\section*{Gate-height penalty for clearing a metal puddle}

\textbf{Lecturer.} A gate-opening polish exposes the dummy gates of a transistor array. Suppose it leaves a gate-free area of interlayer dielectric dished, with a flat floor at depth $d_1>0$ below the surrounding gate tops. The dummies are removed, metal fills the gate trenches and covers the whole surface, and a second polish takes the metal back to the gate tops. The metal lying in the dish is the puddle. It counts as cleared when no metal is left on the dish floor.

\textbf{Student.} The second polish stops at the gate tops. Why should the puddle cost any gate height?

\textbf{Lecturer.} The puddle reaches below the gate tops, so the polish may have to go on after they are exposed. We shall compute the cost, with these conventions. Time $t=0$ is the moment when the surrounding gate tops are first free of metal overburden. $E(t)$ is the distance by which those tops have been lowered since then, so $E(0)=0$. $D(t)$ is the depth of the puddle's surface below the current gate tops, positive downward.

The premises are that gate metal, spacers and the dielectric between gates wear down as one plane, that the puddle's surface has a single level, and that the dish floor is not removed while metal covers it.

\subsection*{Problem 1: The height balance}

\textbf{Lecturer.} Find the metal thickness $\theta(t)$ left in the dish, and the gate loss $E_c$ at the moment of clearing.

\textbf{Solution.}

\textbf{Student.} The dish is $d_1$ deep and the metal surface is $D$ down, so I would write $\theta=d_1-D$.

\textbf{Lecturer.} Those two depths start from different planes. $d_1$ is measured from the original gate tops, $D$ from the current ones, which lie $E$ lower. Measured from the original plane, the metal surface is at depth $E+D$ and the floor at $d_1$. Hence
\begin{equation}
\theta(t)=d_1-E(t)-D(t). \label{eq:theta}
\end{equation}
Clearing at time $t_c$ means $\theta(t_c)=0$, which gives
\begin{equation}
E_c=d_1-D(t_c). \label{eq:balance}
\end{equation}

\textbf{Student.} So dishing of the metal, which I had filed under defects, reduces the gate loss here?

\textbf{Lecturer.} Yes. By \eqref{eq:balance}, each nanometre of metal dishing present at clearing is a nanometre that the gates need not give up. The question is how much dishing the polish can supply.

\subsection*{Problem 2: The steady dishing}

\textbf{Lecturer.} Let the surroundings carry the nominal pressure $P$, and let the pad press on the recessed metal with
\begin{equation}
p_m=P\left(1-\frac{D}{h}\right),\qquad 0\le D\le h, \label{eq:pad}
\end{equation}
where $h$ is the recess depth at which the pad loses contact with the puddle. Removal follows Preston's law, with rate proportional to pressure at fixed sliding speed. At pressure $P$ the metal is removed at rate $a$ and the surroundings at rate $b$, with selectivity $S=a/b>1$. Find $D(t)$ for a flat start, $D(0)=0$.

\textbf{Solution.}

\textbf{Lecturer.} The recess deepens at the metal's rate minus that of the surroundings:
\begin{equation}
\frac{dD}{dt}=a\left(1-\frac{D}{h}\right)-b. \label{eq:ode}
\end{equation}
Setting the right side to zero gives the steady dishing
\begin{equation}
d_{ss}=h\left(1-\frac{1}{S}\right). \label{eq:dss}
\end{equation}
In terms of it, \eqref{eq:ode} reads $dD/dt=(a/h)(d_{ss}-D)$, and the flat start gives
\begin{equation}
D(t)=d_{ss}\left(1-e^{-at/h}\right). \label{eq:Dt}
\end{equation}

\textbf{Student.} Could the recess outrun the pad, so that the puddle is never cleared?

\textbf{Lecturer.} No. Equation \eqref{eq:Dt} keeps $D$ below $d_{ss}$, and \eqref{eq:dss} puts $d_{ss}$ below $h$, so contact persists. Moreover, $dD/dt>0$ in \eqref{eq:ode} says that the metal is removed faster than $b$. The depth $E+D$ therefore grows without limit until it meets the floor.

\subsection*{Problem 3: The lower bound}

\textbf{Lecturer.} Show that for a flat start
\begin{equation}
E_c\ge\max\left(0,\;d_1-d_{ss}\right), \label{eq:bound}
\end{equation}
and find which other starts obey it.

\textbf{Solution.}

\textbf{Lecturer.} Polishing does not raise the gate tops, so $E_c\ge 0$. Equation \eqref{eq:Dt} gives $D(t_c)<d_{ss}$, and \eqref{eq:balance} turns this into $E_c>d_1-d_{ss}$. The two statements together are \eqref{eq:bound}.

\textbf{Student.} That leans on your linear pad. Change the pad law and the bound goes.

\textbf{Lecturer.} Replace \eqref{eq:ode} by $dD/dt=f(D)$, where $f$ is continuously differentiable, positive below $d_{ss}$, zero at $d_{ss}$ and negative above it. The constant $D=d_{ss}$ is then itself a solution. Two different solutions of such an equation cannot meet, so a recess that starts below $d_{ss}$ stays below it. The bound follows from \eqref{eq:balance} as before, provided the puddle clears at all.

\textbf{Student.} Then I attack the flat start. A conformal metal film copies the dish, so its surface is recessed before the polish begins.

\textbf{Lecturer.} That objection decides where the bound applies. Let $D_0$ be the recess that remains at $t=0$, with $0\le D_0\le d_1$. If $D_0\le d_{ss}$, the recess cannot rise past $d_{ss}$, and \eqref{eq:bound} stands. If $D_0>d_{ss}$, the recess shrinks from $D_0$ towards $d_{ss}$, so $D(t_c)\le D_0$. Both cases are contained in
\begin{equation}
E_c\ge\max\left(0,\;d_1-\max(D_0,d_{ss})\right). \label{eq:general}
\end{equation}

\textbf{Student.} Does \eqref{eq:bound} really break when $D_0>d_{ss}$?

\textbf{Lecturer.} Take $D_0=d_1>d_{ss}$, a copied dish that the overburden polish has not reduced. Equation \eqref{eq:theta} gives $\theta(0)=0$: the dish is already clear and $E_c=0$, whereas \eqref{eq:bound} would demand a positive loss. So the premise for \eqref{eq:bound} is $D_0\le d_{ss}$. From here on we take $D_0=0$.

\subsection*{Problem 4: The penalty itself}

\textbf{Student.} A lower bound of zero for $d_1\le d_{ss}$ sounds like permission. Is a shallow dish free?

\textbf{Lecturer.} Compute $E_c$ for the pad of Problem 2 and see.

\textbf{Solution.}

\textbf{Lecturer.} The surroundings carry the constant pressure $P$, so $E=bt$. With $x=at_c/h$ this is $E_c=hx/S$, and \eqref{eq:balance} becomes
\begin{equation}
\frac{h}{S}\,x+d_{ss}\left(1-e^{-x}\right)=d_1. \label{eq:clear}
\end{equation}
The left side increases with $x$ and vanishes at $x=0$, so there is one root, and it is positive. Multiply by $S/h$, use $Sd_{ss}/h=S-1$, and define
\begin{equation}
A=\frac{S\,(d_1-d_{ss})}{h}.
\end{equation}
Then $x-A=(S-1)e^{-x}$, and multiplying by $e^{x-A}$ gives
\begin{equation}
(x-A)\,e^{x-A}=(S-1)\,e^{-A}.
\end{equation}
The Lambert function $W$ is defined by $W(u)\,e^{W(u)}=u$. For $u>0$ it has one real value, which is positive. Hence $x=A+W(u)$ and
\begin{equation}
E_c=d_1-d_{ss}+\frac{h}{S}\,W(u),\qquad u=(S-1)\,e^{-A}. \label{eq:penalty}
\end{equation}

\textbf{Student.} And the shallow dish?

\textbf{Lecturer.} It costs gate height too. The root $x$ is positive for every $d_1>0$, so $E_c=hx/S$ is positive even where the bound reads zero. The metal needs time to dish down to the floor, and the gate tops wear during that time.

\subsection*{Problem 5: Marginal cost and largest dish}

\textbf{Lecturer.} Find what one more nanometre of dish costs in gate height. Then find the deepest dish that clears within a permitted gate loss $B>0$.

\textbf{Solution.}

\textbf{Student.} The bound has slope one above $d_{ss}$, so I say a nanometre for a nanometre.

\textbf{Lecturer.} Differentiate \eqref{eq:penalty}. From the definition of $W$, $dW/du=W/[u(1+W)]$, and from the definition of $u$, $du/dd_1=-uS/h$. Therefore
\begin{equation}
\frac{dE_c}{dd_1}=1-\frac{W(u)}{1+W(u)}=\frac{1}{1+W(u)}. \label{eq:slope}
\end{equation}
At $d_1\to0$ we have $A=-(S-1)$, so $W(u)=S-1$ and the slope is $1/S$. As $d_1$ grows, $u$ and $W(u)$ fall towards zero and the slope rises towards one. Your exchange rate is the limit for deep dishes.

For the second part, the gates have lost $B$ at time $B/b$, when $at/h=SB/h$. The metal surface, if the floor has not yet been met, is then at depth $B+D$ below the original gate tops. The puddle clears within the permitted loss if and only if the floor is no deeper than that:
\begin{equation}
d_1\le d_{\max}=B+d_{ss}\left(1-e^{-SB/h}\right). \label{eq:dmax}
\end{equation}

\textbf{Student.} The bound would have let me go to $B+d_{ss}$.

\textbf{Lecturer.} That value exceeds $d_{\max}$ by $d_{ss}e^{-SB/h}$. A dish in this gap passes the test of the bound and still overruns the permitted loss. If $d_1>d_{\max}$ and the polish is stopped at the loss $B$, \eqref{eq:theta} leaves a metal thickness $d_1-d_{\max}$ in the dish.

\subsection*{Problem 6: Fin transistor gates with a tight height budget}

\textbf{Lecturer.} Consider a model array of fin transistors. After the gate-opening polish the gate tops stand 24 nm above the fin tops, and the finished gates must keep at least 20 nm. A neighbouring gate-free area is dished by $d_1=$ 13 nm. For the second polish take an assumed contact-loss depth $h=$ 8 nm, an assumed selectivity $S=$ 4 and a flat start. Decide whether the puddle can be cleared within the height budget, and find what would have to change.

\textbf{Solution.}

\textbf{Student.} The permitted loss is $B=$ 4 nm. Equation \eqref{eq:dss} gives $d_{ss}=$ 6 nm, so the bound \eqref{eq:bound} demands a loss of at least 7 nm. That already fails.

\textbf{Lecturer.} It does, and the bound was enough to show it. Equation \eqref{eq:penalty} gives the model's full loss, $E_c=$ 7.17 nm, which would leave the gates 16.8 nm high. For comparison, here are two shallower dishes under the same polish:

\begin{center}
\begin{tabular}{cccc}
$d_1$ (nm) & bound (nm) & $E_c$ (nm) & within $B$? \\ \hline
5 & 0 & 1.64 & yes \\
9.6 & 3.60 & 4.30 & no \\
13 & 7 & 7.17 & no
\end{tabular}
\end{center}

\textbf{Student.} The middle row is the trap: its bound lies inside the budget and its loss does not.

\textbf{Lecturer.} It lies in the gap found in Problem 5. Equation \eqref{eq:dmax} gives $d_{\max}=$ 9.19 nm, while $B+d_{ss}=$ 10 nm.

The plot below shows the full loss $E_c$ and its lower bound against the dish depth $d_1$, for a flat start with $h=$ 8 nm and $S=$ 4 held fixed. The full loss reaches the permitted loss $B$ at $d_{\max}$, while the bound reaches it only at the deeper dish $B+d_{ss}$. For deep dishes the two curves draw together.

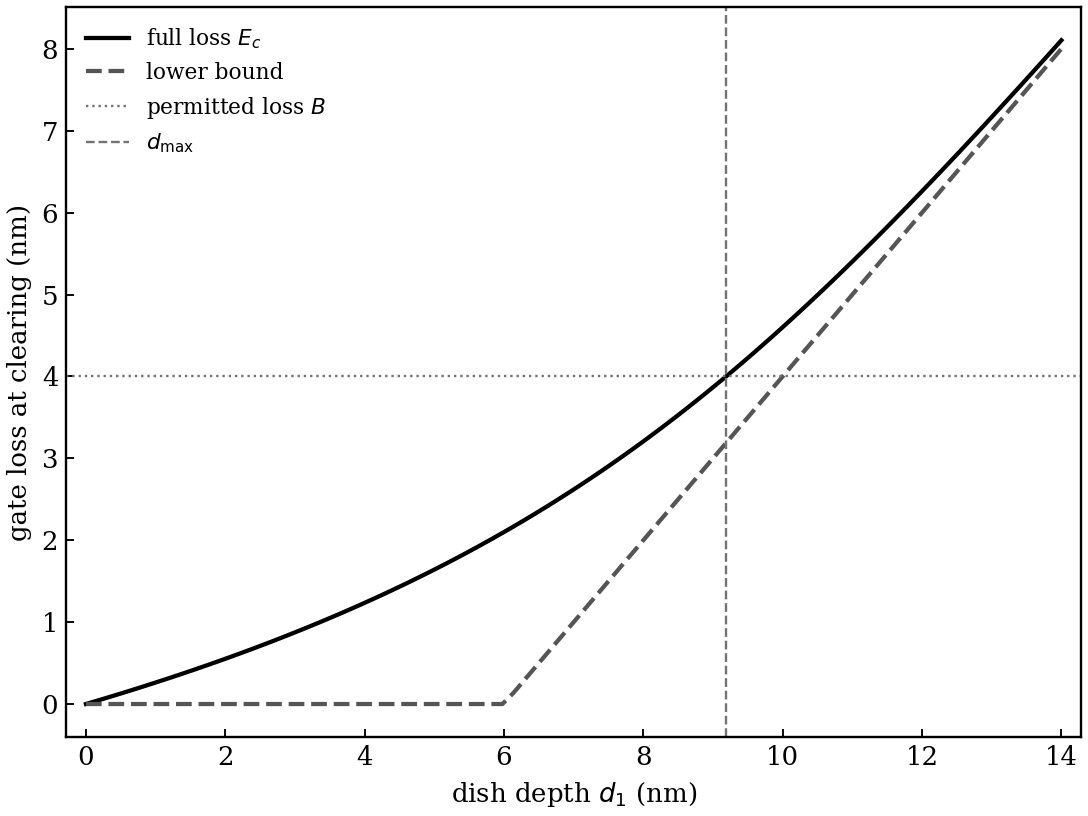

\textbf{Student.} I would keep the dish and buy a slurry that removes metal more selectively. More selectivity means more dishing, and dishing helps.

\textbf{Lecturer.} It helps up to a ceiling. Hold $h$ fixed. By \eqref{eq:dss}, $d_{ss}<h$ for every finite $S>1$, so
\begin{equation}
E_c>d_1-d_{ss}>d_1-h. \label{eq:floor}
\end{equation}
Here $d_1-h=$ 5 nm, which is more than $B$. No selectivity rescues this dish with this pad.

\textbf{Student.} Then stop the polish when the budget is spent.

\textbf{Lecturer.} At $S=$ 4 that leaves $d_1-d_{\max}=$ 3.81 nm of metal in the dish, so the puddle is not cleared. Two changes do work within the model. The gate-opening polish can be held to a dish of at most 9.19 nm. Or the gates can start taller, at no less than $H_{\min}+E_c=$ 27.2 nm above the fins, where $H_{\min}$ is the required final height.

\textbf{Student.} What does the last nanometre of the present dish cost?

\textbf{Lecturer.} Equation \eqref{eq:slope} gives a local rate of 0.923 nm of gate height per nanometre of dish at $d_1=$ 13 nm. The gates pay at least $d_1-d_{ss}$ whenever the metal surface starts no deeper than $d_{ss}$.